\section*{Self-release height of fins stuck at their tops}

\subsection*{Premises and conventions}

I consider two identical, parallel superlattice fins of height $H$ and width $w$. The gap between their facing sidewalls, measured face to face while both stand upright, is $d$. The height coordinate is $z$, with $z=0$ at the base, and a lateral displacement is positive from the left fin towards the right one. All energies and forces are per unit length along the fins.

The calculation rests on these premises.

\begin{enumerate}
\item The fins are long, and nothing varies along their length. Each bends as a slender linear elastic plate with small slopes, so shear deformation is left out.
\item The layer stack is represented by one effective plane-strain modulus $E'$ for bending across the width. For a homogeneous isotropic fin this would be $E'=E/(1-\nu^2)$, with Young's modulus $E$ and Poisson's ratio $\nu$.
\item Without adhesion the fins stand straight. Their bases are rigidly clamped.
\item The fins are dry, and no lateral load acts on their free parts. Gravity is omitted.
\item Above a height $a$ the facing sidewalls are joined flat up to the top; below $a$ they are free. I call $a$ the free length and the line $z=a$ the contact edge.
\item Separating the joined faces costs an energy $G$ per contact area, and joining them returns the same energy. One square metre of joined interface counts once, although it consists of two faces. The contact edge moves so as to lower the total energy.
\end{enumerate}

The question is for which $H$ a joined part of non-zero length can persist.

\subsection*{Bending energy of one fin}

Let $x$ be the distance from the mid-plane of a fin. A deflection $u(z)$ produces the strain $-x\,u''(z)$ along the height, and the elastic energy density is $E'x^2u''^2/2$. Integrating over the width gives
\begin{equation}
U_1=\frac{B}{2}\int_0^a u''(z)^2\,dz,\qquad
B=E'\int_{-w/2}^{w/2}x^2\,dx=\frac{E'w^3}{12}.
\label{eq:B}
\end{equation}

At the contact edge I first leave both the displacement $q$ and the slope $\theta$ open. The free part then obeys
\begin{equation}
u''''=0,\qquad u(0)=u'(0)=0,\qquad u(a)=q,\qquad u'(a)=\theta .
\end{equation}
The differential equation makes $u$ a cubic, the clamp removes its constant and linear terms, and the two conditions at $z=a$ fix the rest:
\begin{equation}
u(z)=\left(\frac{3q}{a^2}-\frac{\theta}{a}\right)z^2
+\left(\frac{\theta}{a^2}-\frac{2q}{a^3}\right)z^3 .
\label{eq:shape}
\end{equation}

This shape has the least energy for the given end values. To see this, I add a smooth variation $v$ with $v=v'=0$ at both ends. The cross term in the energy is $B\int_0^a u''v''\,dz$. Two integrations by parts turn it into boundary terms, which vanish, plus $B\int_0^a u''''v\,dz$, which is zero. What remains is the non-negative addition $(B/2)\int_0^a v''^2\,dz$.

Inserting \eqref{eq:shape} into \eqref{eq:B} and integrating gives
\begin{equation}
U_1(q,\theta)=B\left(\frac{6q^2}{a^3}-\frac{6q\theta}{a^2}+\frac{2\theta^2}{a}\right).
\label{eq:U1}
\end{equation}

\subsection*{Why the joined part stands upright}

The joined part is straight and stores no bending energy, but it could still shift sideways or tilt. I let $s$ be the mean displacement of the two fins at the contact edge and $\theta$ their common slope there. Closing the gap requires
\begin{equation}
q_{\mathrm L}=s+\frac d2,\qquad q_{\mathrm R}=s-\frac d2 .
\end{equation}
The slopes are continuous at the edge, because a kink would cost infinite bending energy. Adding \eqref{eq:U1} for both fins and completing the square, I get
\begin{equation}
U_{\mathrm{el}}=B\left[\frac{3d^2}{a^3}
+\frac{12}{a^3}\left(s-\frac{a\theta}{2}\right)^2+\frac{\theta^2}{a}\right].
\label{eq:square}
\end{equation}
Both squares are non-negative, and they vanish together for $\theta=0$ and $s=0$. The joined part therefore stands upright midway between the bases, and each fin carries half of the gap. A tilt would also make the joined faces slide along each other. I have charged nothing for sliding; a non-negative cost for it would leave the minimum where it is, since no sliding occurs at $\theta=0$.

With $B$ from \eqref{eq:B}, the elastic energy of the pair is
\begin{equation}
U_{\mathrm{el}}(a)=\frac{3Bd^2}{a^3}=\frac{E'w^3d^2}{4a^3}.
\label{eq:Uel}
\end{equation}

I also have to check that the free parts do not touch below the assumed edge. With $q=d/2$ and $\theta=0$ for the left fin, and the mirror image for the right one, the remaining gap is
\begin{equation}
g(z)=d-2u(z)=d\left(1-\frac za\right)^2\left(1+\frac{2z}{a}\right).
\end{equation}
It is positive for $0\le z<a$ and closes with zero slope at $z=a$, so the assumed geometry is consistent.

\subsection*{Balance at the contact edge}

I take the separated, upright fins as the zero of energy. The joined length is $H-a$, so the total energy is
\begin{equation}
\mathcal F(a)=\frac{E'w^3d^2}{4a^3}-G\,(H-a),\qquad 0<a\le H .
\label{eq:F}
\end{equation}
Lengthening the free part relaxes the bending but gives up contact area. The derivative contains both effects:
\begin{equation}
\frac{d\mathcal F}{da}=G-\frac{3E'w^3d^2}{4a^4}.
\label{eq:dF}
\end{equation}
Setting it to zero gives one positive root,
\begin{equation}
\boxed{\,a_*=\left(\frac{3E'w^3d^2}{4G}\right)^{1/4}\,}
\label{eq:astar}
\end{equation}
and with this length the derivative takes the compact form
\begin{equation}
\frac{d\mathcal F}{da}=G\left[1-\left(\frac{a_*}{a}\right)^4\right].
\label{eq:compact}
\end{equation}
The second derivative at the root is $4G/a_*>0$, so the root is a minimum with respect to motion of the contact edge. The height $H$ does not enter $a_*$: a taller fin has a longer joined part above the same free length.

The curvature at the edge gives a second view of the balance. From \eqref{eq:shape} with $q=d/2$ and $\theta=0$, its magnitude just below the edge is $\kappa=3d/a^2$. The elastic energy released per unit advance of the opening is then
\begin{equation}
-\frac{dU_{\mathrm{el}}}{da}=\frac{9Bd^2}{a^4}=B\kappa^2 .
\end{equation}
Equilibrium thus means $B\kappa^2=G$. Each fin contributes $B\kappa^2/2$, and the pair pays for one interface.

\subsection*{The self-release height}

The root \eqref{eq:astar} describes a joined state of non-zero length if it lies below the top of the fin, $a_*<H$. There are two cases.

\textbf{Case $H>a_*$.} The contact edge rests at $z=a_*$, and the joined length is $H-a_*$.

\textbf{Case $H\le a_*$.} Every contact edge with $0<a<H$ also satisfies $a<a_*$. By \eqref{eq:compact} the energy then falls as $a$ grows, wherever the edge starts. The edge runs upwards until $a=H$, where the contact area is zero.

At that point no adhesion energy is left to hold the tips. Each tip is free to turn, and minimising \eqref{eq:U1} over $\theta$ at $a=H$ gives
\begin{equation}
\theta=\frac{3q}{2H},\qquad U_1=\frac{3Bq^2}{2H^3}.
\label{eq:tip}
\end{equation}
This energy decreases steadily as the tip displacement $q$ returns to zero, so the fins straighten. The self-release height is therefore
\begin{equation}
H_{\mathrm{sr}}=a_* ,
\end{equation}
and fins with $H<H_{\mathrm{sr}}$ cannot remain in the flat-contact state.

The same condition can be read as a demand on the interface. For a given height, a joined part needs
\begin{equation}
G>G_H,\qquad G_H=\frac{3E'w^3d^2}{4H^4}.
\label{eq:GH}
\end{equation}
Equation \eqref{eq:astar} also gives the scaling $H_{\mathrm{sr}}\propto w^{3/4}d^{1/2}(E'/G)^{1/4}$. Doubling the width raises the self-release height by the factor $2^{3/4}$, and doubling the gap raises it by $2^{1/2}$.

\subsection*{Persisting in contact is not the same as favouring it}

I now compare the joined state with the separated one. Substituting \eqref{eq:astar} into \eqref{eq:F} gives
\begin{equation}
\mathcal F(a_*)=G\left(\frac{4a_*}{3}-H\right).
\label{eq:Fmin}
\end{equation}
The joined state has the lower energy if $H>4a_*/3$. For $a_*<H<4a_*/3$ its energy lies above that of the upright fins, yet the contact edge sits in a local minimum. Fins in this interval can stay stuck once they have been brought together. The condition for self-release is thus $H<a_*$, and the larger height $4a_*/3$ marks equal energies.

\subsection*{Illustration: wide superlattice fins at 30 nm spacing}

I read the spacing as the face-to-face gap, $d=$ 30 nm, and choose a model fin of width $w=$ 40 nm and height $H=$ 200 nm. For the stack I use an assumed effective modulus $E'=$ 150 GPa, and for the dry interface an assumed adhesion energy $G=$ 0.1 J/m$^2$. The results belong to this model system.

The bending stiffness from \eqref{eq:B} is $B=$ 8.00 × 10⁻¹³ J, where the joule stands for newton metre squared per metre of fin length. Equation \eqref{eq:astar} then gives
\begin{equation}
H_{\mathrm{sr}}=a_*=\left(\frac{9Bd^2}{G}\right)^{1/4},
\end{equation}
which evaluates to 505 nm. The chosen height lies below this value, so the flat-contact state cannot persist and the model fins release themselves.

The margin follows from \eqref{eq:GH}. Holding a joined part at this height would take an adhesion energy above $G_H=$ 4.05 J/m$^2$, which is 40.5 times the assumed $G$.

The energies of the joined and separated fins can be compared by a bound, without following the edge. For every $a\le H$ the bending energy \eqref{eq:Uel} is at least its value at $a=H$, which is 2.70 × 10⁻⁷ J/m. The adhesion gain is at most $GH=$ 2.00 × 10⁻⁸ J/m, even if the whole sidewall were joined. The bending cost is the larger of the two, so every joined configuration of this model lies above the separated fins in energy.

With the same width, gap, modulus and adhesion energy, fins between 505 nm and 673 nm tall could stay stuck in a local minimum. Above the upper height the joined state would have the lower energy.

The self-release height $a_*$ is compared with the equal-energy height $4a_*/3$ as the gap $d$ varies, with $w=$ 40 nm, $E'=$ 150 GPa and $G=$ 0.1 J/m$^2$ held fixed. Fins below the lower curve release themselves, those between the curves can stay stuck in a local minimum, and above the upper curve the joined state has the lower energy. The model fin, with $d=$ 30 nm and $H=$ 200 nm, lies well inside the self-release region.

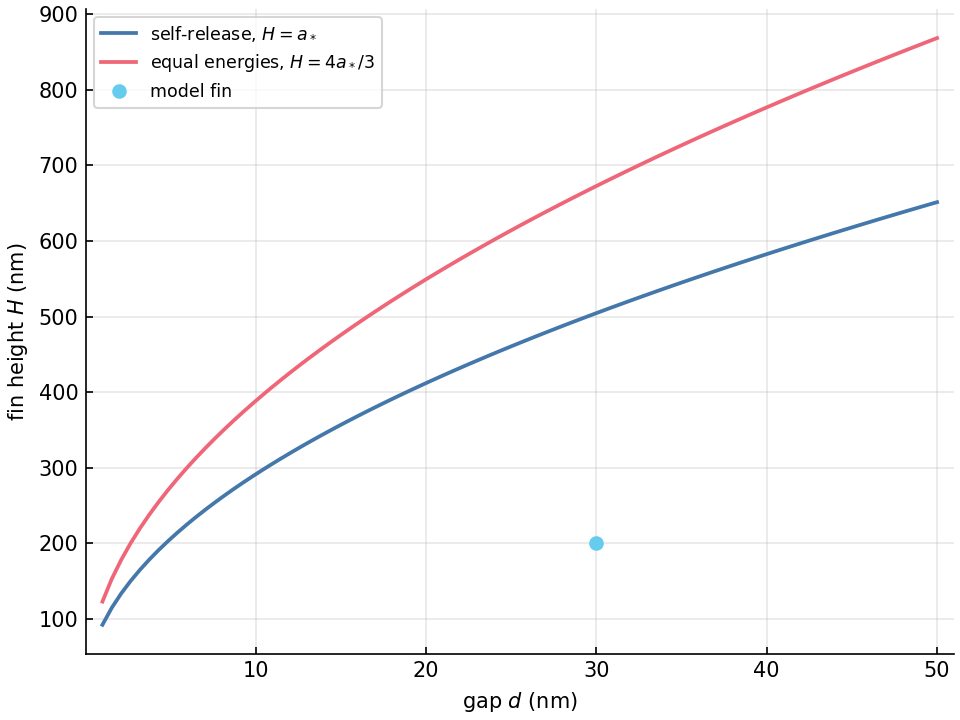

The largest slope in the deflected shape occurs at $z=a/2$ and equals $3d/(4a)$. For a contact edge at the top of the chosen fin this is 0.113, and the free length is then 5 times the width. For edges nearer the base the slope is larger and the free part stubbier. The conclusion for those edges rests on using the small-slope, slender-plate energy throughout $0<a\le H$, as the premises state.